# How far does an edge perturbation reach into a 13.56 MHz reactor when I change the conditions?

I deposit silicon nitride from SiH₄/NH₃ between large parallel plates. The grounded side wall perturbs the RF plasma potential at the edge. Does this perturbation reach farther inward if I raise the frequency, pressure or electron density, or thicken the sheaths? By how much?

## Answer

**Model.** Take a planar plasma slab at $x>0$, of thickness $L$ and uniform electron density $n$, between two electron-free sheaths of width $s<L/2$. Both electrodes act as ground for the perturbation $Ve^{j\omega t}$, with $V\propto e^{-\gamma x}$. The conductivity is

$$\sigma=\frac{\varepsilon_0\omega_p^2}{\nu+j\omega},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m_e},$$

with the electron collision frequency $\nu$ taken proportional to pressure. Treat $n$, $\nu$ and $s$ as independent and constant in time. Neglect ion current and magnetic induction. Assume $\omega|\nu+j\omega|/\omega_p^2\ll1$, to drop the displacement current in the plasma, and $|\gamma L/2|^2\ll1$, to make $V$ uniform across the slab.

**Reasoning first.** For $\nu\gg\omega$ the slab has sheet resistance $R=\nu/(\varepsilon_0\omega_p^2L)$. The two sheaths load it in parallel with capacitance $C=2\varepsilon_0/s$ per area. The potential therefore diffuses sideways with diffusivity $1/(RC)$, penetrating to

$$\delta_0=\sqrt{\frac{2}{\omega RC}}=\omega_p\sqrt{\frac{sL}{\omega\nu}}.$$

- Doubling the frequency halves the time for diffusion: the length changes by $1/\sqrt2$.
- Doubling the pressure doubles $R$: again $1/\sqrt2$.
- Doubling the density halves $R$: a factor $\sqrt2$.
- Thicker sheaths lower $C$ but, at fixed electrode gap $d=L+2s$, raise $R$. Since $\delta_0^2\propto s(d-2s)$, the length grows while $s<d/4$.

**Now the calculation.** The lateral current per unit width, $K$, obeys Ohm's law and charge conservation:

$$\frac{dV}{dx}=-\frac{K}{\sigma L},\qquad \frac{dK}{dx}=-j\omega CV.$$

Eliminating $K$ gives the telegraph equation $V''=\gamma^2V$, with

$$\gamma^2=\frac{2j\omega(\nu+j\omega)}{sL\omega_p^2}.$$

For the decaying root, $(\mathrm{Re}\,\gamma)^2=(|\gamma^2|+\mathrm{Re}\,\gamma^2)/2$ yields the damping length

$$\delta=\frac1{\mathrm{Re}\,\gamma}=\delta_0\sqrt{u+\sqrt{1+u^2}},\qquad u=\frac{\omega}{\nu},$$

which tends to $\delta_0$ as $u\to0$. With $b=u/\sqrt{1+u^2}$,

$$\frac{\partial\ln\delta}{\partial\ln\omega}=-\frac{1-b}{2},\qquad \frac{\partial\ln\delta}{\partial\ln\nu}=-\frac{1+b}{2}.$$

Because $0<b<1$, the predicted signs survive. Electron inertia weakens the frequency response and strengthens the pressure response.

For a model discharge at 13.56 MHz, assume $n$ = 10¹⁰ cm⁻³, $\nu$ = 2 × 10⁹ s⁻¹, $L$ = 20 mm and $s$ = 2 mm. Then $u$ = 0.0426 and $\delta_0$ = 8.64 cm. The last column gives $|V(x)/V(0)|=e^{-x/\delta}$ at $x$ = 20 cm.

| Change | Predicted factor | Calculated factor | $\delta$ (cm) | Remaining amplitude (%) |
|---|---|---|---|---|
| None | 1 | 1 | 8.83 | 10.4 |
| Frequency doubled | 0.707 | 0.722 | 6.38 | 4.3 |
| Pressure doubled | 0.707 | 0.700 | 6.18 | 3.9 |
| Density doubled | 1.414 | 1.414 | 12.5 | 20.2 |
| Sheaths doubled, gap fixed | 1.265 | 1.265 | 11.2 | 16.7 |
| Frequency doubled, density quadrupled | 1.414 | 1.445 | 12.8 | 20.8 |

Across these rows, the two quantities assumed small reach at most 0.011 and 0.054, respectively.

The last row shows that a density rise can reverse the effect of frequency. At fixed $s$, $L$ and $\nu$, $\delta_0\propto\sqrt{n/\omega}$. For $\nu\gg\omega$, raising the frequency thus confines the perturbation closer to the edge if the density grows by a smaller factor than the frequency, and spreads it inward if the density grows by a larger one.

The damping length $\delta$ is plotted against frequency for three density laws that share $n$ = 10¹⁰ cm⁻³ at 13.56 MHz, with $\nu$ = 2 × 10⁹ s⁻¹, $L$ = 20 mm and $s$ = 2 mm held fixed. It falls with frequency at fixed density, stays nearly constant for $n\propto\omega$, and grows for $n\propto\omega^2$. At fixed density the diffusion estimate $\delta_0$ lies slightly below the full result, and the relative difference grows with frequency as electron inertia becomes more important.

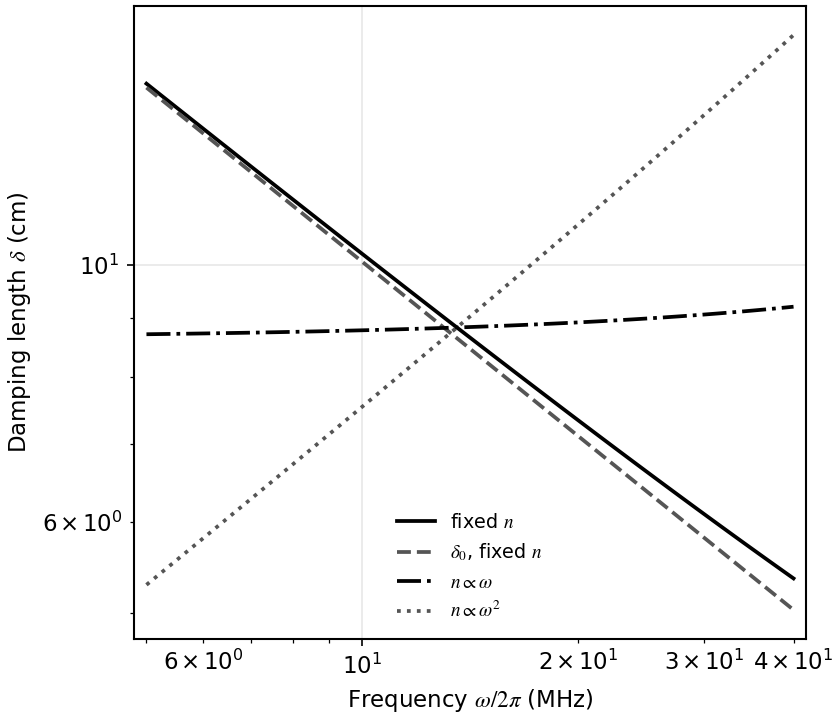

